\section*{Pupil fraction blocked by a bubble above the wafer}

An opaque spherical bubble of radius $a$, centred at height $z$ in the immersion liquid, takes from the image point directly below it the fraction
\begin{equation}
f_0=\frac{n^2a^2}{z^2\,\mathrm{NA}^2},\qquad \frac{a}{z}\le\frac{\mathrm{NA}}{n},
\label{eq:main}
\end{equation}
of its irradiance. Here $n$ is the refractive index of the liquid and $\mathrm{NA}$ is the numerical aperture of the lens. The same number is the fraction of the pupil area that the bubble hides from this point. For $a/z\ge\mathrm{NA}/n$ the whole pupil is hidden and $f_0=1$. These statements rest on four premises.

\begin{enumerate}
\item \emph{Ray optics.} Light travels along straight rays through a homogeneous, non-absorbing liquid. Diffraction is left out, and the powers carried by different rays add. The irradiance is the power per unit wafer area that arrives directly from the lens.

\item \emph{Lens.} A ray arriving at a wafer point is labelled by the unit vector $\mathbf u$ that points from there back along the ray, with polar angle $\theta$ from the upward wafer normal and azimuth $\varphi$. The lens is telecentric on the image side, so the arriving rays fill a cone about the normal. Its half-angle $\theta_m$ is given by $\mathrm{NA}=n\sin\theta_m$, with $0<\mathrm{NA}<n$. The lens obeys the sine condition, so that a ray crosses the pupil at azimuth $\varphi$ and at the normalised radius
\begin{equation}
\rho=\frac{n\sin\theta}{\mathrm{NA}}=\frac{\sin\theta}{\sin\theta_m}.
\label{eq:rho}
\end{equation}
The pupil is thus the unit disc $\rho\le1$.

\item \emph{Uniform fill.} Without the bubble, equal areas of the pupil contribute equally to the irradiance at the image point.

\item \emph{Bubble.} The bubble is a sphere lying wholly in the liquid between lens and wafer, with $z>a$ measured from the wafer to its centre. It is opaque: every ray that meets it is removed.
\end{enumerate}

\subsection*{Problem 1. Irradiance and pupil area}

Show that a uniformly filled pupil corresponds to a radiance $L$ that is the same in all directions of the illuminated cone, and that the unobstructed irradiance is
\begin{equation}
E_0=\pi L\sin^2\theta_m=\pi L\,\frac{\mathrm{NA}^2}{n^2}.
\label{eq:E0}
\end{equation}
Show also that removing a set $B$ of directions from this cone lowers the irradiance by the fraction
\begin{equation}
f=\frac{1}{\pi\sin^2\theta_m}\int_B\cos\theta\,d\Omega=\frac{S_B}{\pi},
\label{eq:f}
\end{equation}
where $S_B$ is the area that $B$ occupies in the normalised pupil.

\paragraph{Solution.}
The radiance $L$ in the liquid is the power per unit solid angle and per unit area perpendicular to the ray. A wafer element presents to a ray of polar angle $\theta$ its own area multiplied by $\cos\theta$. The directions in the solid angle $d\Omega=\sin\theta\,d\theta\,d\varphi$ therefore contribute
\begin{equation}
dE=L\cos\theta\,d\Omega=L\cos\theta\sin\theta\,d\theta\,d\varphi .
\label{eq:dE}
\end{equation}
Differentiating Eq.~\eqref{eq:rho} gives $d\rho=\cos\theta\,d\theta/\sin\theta_m$. The pupil area belonging to the same directions is then
\begin{equation}
dS=\rho\,d\rho\,d\varphi=\frac{\cos\theta\sin\theta\,d\theta\,d\varphi}{\sin^2\theta_m}
=\frac{\cos\theta\,d\Omega}{\sin^2\theta_m}.
\label{eq:dS}
\end{equation}
Comparison of Eqs.~\eqref{eq:dE} and \eqref{eq:dS} yields
\begin{equation}
dE=L\sin^2\theta_m\,dS .
\label{eq:dEdS}
\end{equation}
Premise 3 says that $dE/dS$ is constant over the pupil, and by Eq.~\eqref{eq:dEdS} this is equivalent to a constant $L$. The unit disc has area $\pi$, so integration over the whole pupil gives Eq.~\eqref{eq:E0}. Integration over $B$ gives the lost irradiance $L\sin^2\theta_m\,S_B$. Dividing it by $E_0$ leaves $S_B/\pi$, and Eq.~\eqref{eq:dS} turns this ratio into the integral in Eq.~\eqref{eq:f}. The fraction of irradiance lost and the fraction of pupil area hidden are thus the same quantity.

\subsection*{Problem 2. The cone of intercepted rays}

Let $P$ be the wafer point directly below the centre of the bubble. Show that the directions from $P$ that meet the bubble form a circular cone about the normal, with half-angle $\theta_b$ given by
\begin{equation}
\sin\theta_b=\frac{a}{z}.
\label{eq:cone}
\end{equation}

\paragraph{Solution.}
Take $P$ as the origin, so that the centre is at $\mathbf c=(0,0,z)$. The ray traced backwards from $P$ consists of the points $s\mathbf u$ with $s>0$. It reaches the surface of the sphere where $|s\mathbf u-\mathbf c|^2=a^2$. Since $\mathbf u\cdot\mathbf c=z\cos\theta$, this condition reads
\begin{equation}
s^2-2sz\cos\theta+z^2-a^2=0,
\label{eq:quadratic}
\end{equation}
with the roots
\begin{equation}
s_\pm=z\cos\theta\pm\sqrt{a^2-z^2\sin^2\theta}.
\label{eq:roots}
\end{equation}
The roots are real when $z\sin\theta\le a$. Their product $z^2-a^2$ is positive by premise 4, so real roots have a common sign. That sign is the sign of their sum $2z\cos\theta$. A direction therefore meets the sphere when $\cos\theta>0$ and $\sin\theta\le a/z$, and misses it otherwise. The azimuth does not enter these conditions, so the intercepted directions form the circular cone $\theta\le\theta_b$ of Eq.~\eqref{eq:cone}.

At $\theta=\theta_b$ the two roots coincide and the ray is tangent to the sphere. The point $P$, the point of tangency and the centre then form a right triangle with hypotenuse $z$, in which the radius $a$ lies opposite the angle $\theta_b$.

\subsection*{Problem 3. The blocked fraction}

Prove Eq.~\eqref{eq:main} and the statement that $f_0=1$ for $a/z\ge\mathrm{NA}/n$. Show further that the loss at $P$ stays within a tolerance $f_t$, with $0<f_t<1$, when
\begin{equation}
\frac{a}{z}\le\frac{\mathrm{NA}}{n}\sqrt{f_t}.
\label{eq:tol}
\end{equation}

\paragraph{Solution.}
By Eq.~\eqref{eq:rho}, the cone $\theta\le\theta_b$ corresponds to a disc centred in the pupil plane. With Eq.~\eqref{eq:cone} its radius is
\begin{equation}
\rho_b=\frac{n\sin\theta_b}{\mathrm{NA}}=\frac{n\,a}{z\,\mathrm{NA}}.
\label{eq:rhob}
\end{equation}
This disc lies within the pupil when $\rho_b\le1$, which is the condition $a/z\le\mathrm{NA}/n$. The hidden area is then $S_B=\pi\rho_b^2$, and Eq.~\eqref{eq:f} gives
\begin{equation}
f_0=\rho_b^2=\frac{\sin^2\theta_b}{\sin^2\theta_m}=\frac{n^2a^2}{z^2\,\mathrm{NA}^2},
\label{eq:proof}
\end{equation}
which is Eq.~\eqref{eq:main}. No expansion in $a/z$ or in $\theta_m$ has been made, so under the four premises the formula holds up to $a/z=\mathrm{NA}/n$, where it reaches 1. For larger $a/z$ the disc covers the pupil, so that $S_B=\pi$ and $f_0=1$. The point $P$ is therefore dark for all heights in the range
\begin{equation}
a<z\le z_d,\qquad z_d=\frac{n\,a}{\mathrm{NA}}.
\label{eq:zd}
\end{equation}
Above this range the loss is $f_0=(z_d/z)^2$, so doubling the height divides it by four.

Since $f_t<1$, the requirement $f_0\le f_t$ is equivalent to $\rho_b\le\sqrt{f_t}$. Inserting Eq.~\eqref{eq:rhob} gives Eq.~\eqref{eq:tol}.

\subsection*{Problem 4. Points beside the axis}

Let $a/z<\mathrm{NA}/n$, and let the illumination have the same radiance $L$ at every wafer point that the bubble can shade. Show that a point at distance $r$ from $P$ loses the fraction
\begin{equation}
f(r)=f_0\left(1+\frac{r^2}{z^2}\right)^{-3/2},\qquad r\le r_1,
\label{eq:profile}
\end{equation}
and loses nothing for $r\ge r_2$, where
\begin{equation}
r_1=\frac{z\sin\theta_m-a}{\cos\theta_m},\qquad
r_2=\frac{z\sin\theta_m+a}{\cos\theta_m}.
\label{eq:radii}
\end{equation}
Show that no point loses more than $P$.

\paragraph{Solution.}
Seen from the displaced point, the centre of the bubble lies at the distance $d=\sqrt{z^2+r^2}$ and at a polar angle $\gamma$ with $\cos\gamma=z/d$ and $\sin\gamma=r/d$. The argument of Problem 2, with $d$ in place of $z$, shows that the directions meeting the sphere form a cone $C$ about the line to the centre. Its half-angle $\beta$ obeys $\sin\beta=a/d$.

Describe a direction in $C$ by its angle $\psi$ from the axis of $C$ and by an azimuth $\chi$ about that axis, counted from the side facing away from the wafer normal. Its vertical component is
\begin{equation}
\cos\theta=\cos\psi\cos\gamma-\sin\psi\sin\gamma\cos\chi ,
\label{eq:rotate}
\end{equation}
and $d\Omega=\sin\psi\,d\psi\,d\chi$. The term in $\cos\chi$ integrates to zero over a full turn, which leaves
\begin{equation}
\int_C\cos\theta\,d\Omega
=2\pi\cos\gamma\int_0^\beta\cos\psi\sin\psi\,d\psi
=\pi\sin^2\beta\cos\gamma=\frac{\pi a^2z}{d^3}.
\label{eq:tilted}
\end{equation}
If $C$ lies wholly within the illuminated cone, then $B=C$. Equation~\eqref{eq:f} gives $f=a^2z/(d^3\sin^2\theta_m)=f_0(z/d)^3$, which is the expression in Eq.~\eqref{eq:profile}.

The cone $C$ lies within the illuminated cone when $\theta_m-\gamma\ge\beta$, and the two cones share no solid angle when $\gamma-\theta_m\ge\beta$. The angles on both sides of these inequalities lie between $-\pi/2$ and $\pi/2$, where the sine increases, so their sines may be compared instead. With
\begin{equation}
d\sin(\theta_m-\gamma)=z\sin\theta_m-r\cos\theta_m,\qquad d\sin\beta=a,
\label{eq:edges}
\end{equation}
the first condition becomes $r\le r_1$ and the second becomes $r\ge r_2$.

For $r_1<r<r_2$ the set $B$ is a part of $C$. The whole sphere lies above the wafer, so $\cos\theta$ is positive throughout $C$, and the integral over a part cannot exceed Eq.~\eqref{eq:tilted}. Hence $f(r)\le f_0(z/d)^3\le f_0$ at every $r$. A bubble that satisfies Eq.~\eqref{eq:tol} therefore meets the tolerance over the whole wafer.

\subsection*{Problem 5. The total power removed}

Under the conditions of Problem 4, show that the bubble removes the power $E_0A$, where
\begin{equation}
A=\int f\,dx\,dy=\frac{2\pi a^2}{1+\cos\theta_m}
\label{eq:area}
\end{equation}
is independent of the height $z$. The integral extends over the wafer plane, with coordinates $x$ and $y$ measured from $P$.

\paragraph{Solution.}
Consider one direction $\mathbf u$ at a time, and choose the $x$ axis so that $\mathbf u=(\sin\theta,0,\cos\theta)$. The vector from the wafer point $(x,y,0)$ to the centre of the bubble is $(-x,-y,z)$. Subtracting the square of its component along $\mathbf u$ from its squared length gives the squared distance of the centre from the ray. The ray is intercepted when
\begin{equation}
x^2+y^2+z^2-(z\cos\theta-x\sin\theta)^2=(x\cos\theta+z\sin\theta)^2+y^2\le a^2 .
\label{eq:ellipse}
\end{equation}
The shadow cast in this direction is thus an ellipse with semi-axes $a/\cos\theta$ and $a$. Its area is $\pi a^2/\cos\theta$, and $z$ affects its position but not its size.

Insert Eq.~\eqref{eq:f} into the integral over the wafer and exchange the order of integration. Each illuminated direction is then weighted by the area of its shadow:
\begin{equation}
A=\frac{1}{\pi\sin^2\theta_m}\int_{\theta\le\theta_m}\frac{\pi a^2}{\cos\theta}\,\cos\theta\,d\Omega
=\frac{2\pi a^2\,(1-\cos\theta_m)}{\sin^2\theta_m}.
\label{eq:exchange}
\end{equation}
The identity $\sin^2\theta_m=(1-\cos\theta_m)(1+\cos\theta_m)$ reduces this to Eq.~\eqref{eq:area}. Raising the bubble therefore lowers the peak loss $f_0$ and increases the shadow radius $r_2$, while the power removed stays the same.

\subsection*{Problem 6. A bubble in the immersion water}

A bubble of radius $a=50\,\mu\mathrm{m}$ is centred at $z=1\,\mathrm{mm}$ above the wafer, under a lens with $\mathrm{NA}=1.3$. The water is represented by a model liquid with the assumed index $n=1.44$, and the results are those of this model under the four premises. The illuminated field is uniform, as in Problem 4. Find the extent of the shadow and the area $A$, the limits on height and radius set by a tolerance $f_t=1\,\%$, and the fraction lost directly below the bubble.

\paragraph{Solution.}
The condition of Eq.~\eqref{eq:main} is met, because $a/z=0.0500$ is smaller than $\mathrm{NA}/n=0.903$. These two numbers are the sines of $\theta_b=2.87^\circ$ and $\theta_m=64.5^\circ$, and $\cos\theta_m=0.430$.

Equation~\eqref{eq:radii} gives $r_1=1.98\,\mathrm{mm}$ and $r_2=2.22\,\mathrm{mm}$. By Eq.~\eqref{eq:profile} the loss decreases outwards to 0.0280\,\% at $r_1$, and it vanishes from $r_2$ outwards. By Eq.~\eqref{eq:area}, the power removed equals the unobstructed power falling on the area $A=0.0110\,\mathrm{mm}^2$, which is 1.40 times the cross-section $\pi a^2$ of the bubble.

Equation~\eqref{eq:tol} shows that a bubble of the given radius meets the tolerance at heights of at least 0.554\,mm. At the given height, radii up to $90.3\,\mu\mathrm{m}$ meet it. By Eq.~\eqref{eq:zd}, the point $P$ would be dark if the centre of the given bubble were lowered to $z_d=55.4\,\mu\mathrm{m}$.

At the given height and radius, Eq.~\eqref{eq:rhob} gives a hidden central disc of normalised radius $\rho_b=0.0554$. The image point directly below the bubble therefore loses the fraction
\begin{equation}
f_0=\frac{n^2a^2}{z^2\,\mathrm{NA}^2}=0.307\,\%
\label{eq:value}
\end{equation}
of its pupil area and of its irradiance. This is the largest loss anywhere on the wafer, and it lies within the tolerance.

The height $z$ is varied in the figure, which shows the loss $f_0$ at fixed $a=50\,\mu\mathrm{m}$ and $n=1.44$, for the given lens with $\mathrm{NA}=1.3$ and for two smaller apertures. Each curve stays at total loss up to $z_d=na/\mathrm{NA}$ and then falls as $(z_d/z)^2$, a straight line on the logarithmic axes. The curve of the given lens crosses the tolerance of $1\,\%$ at $z=0.554\,\mathrm{mm}$, and a smaller aperture requires a greater height.

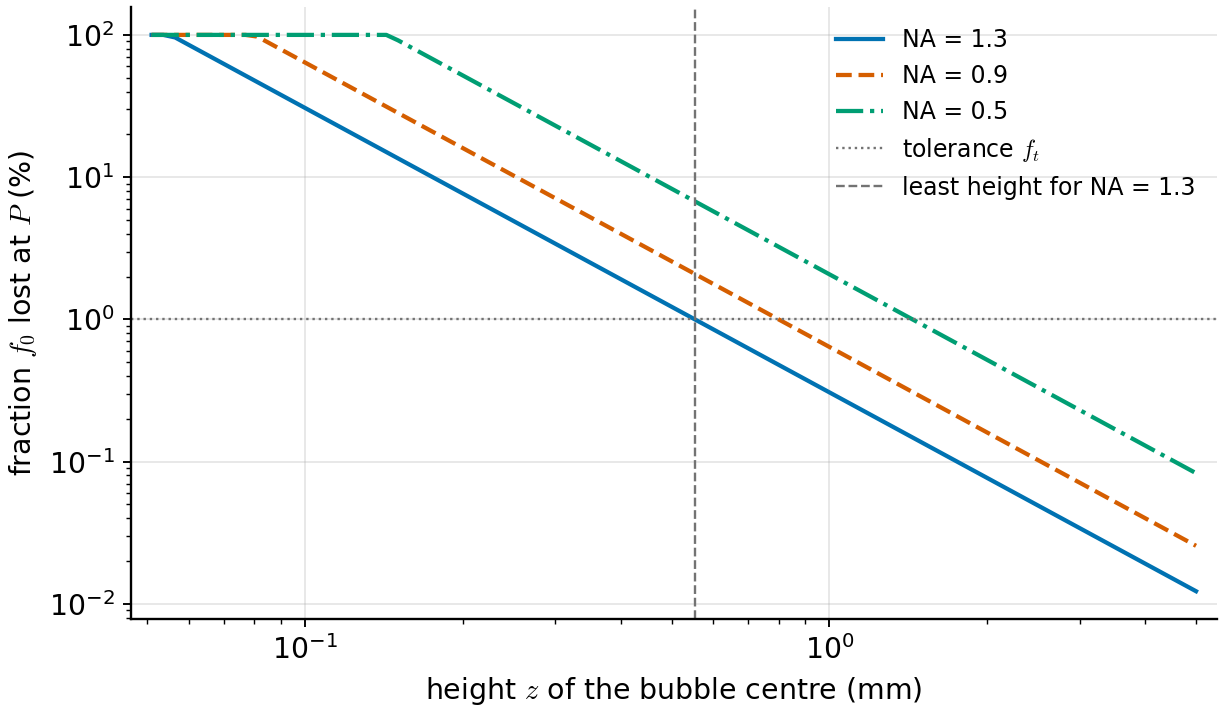

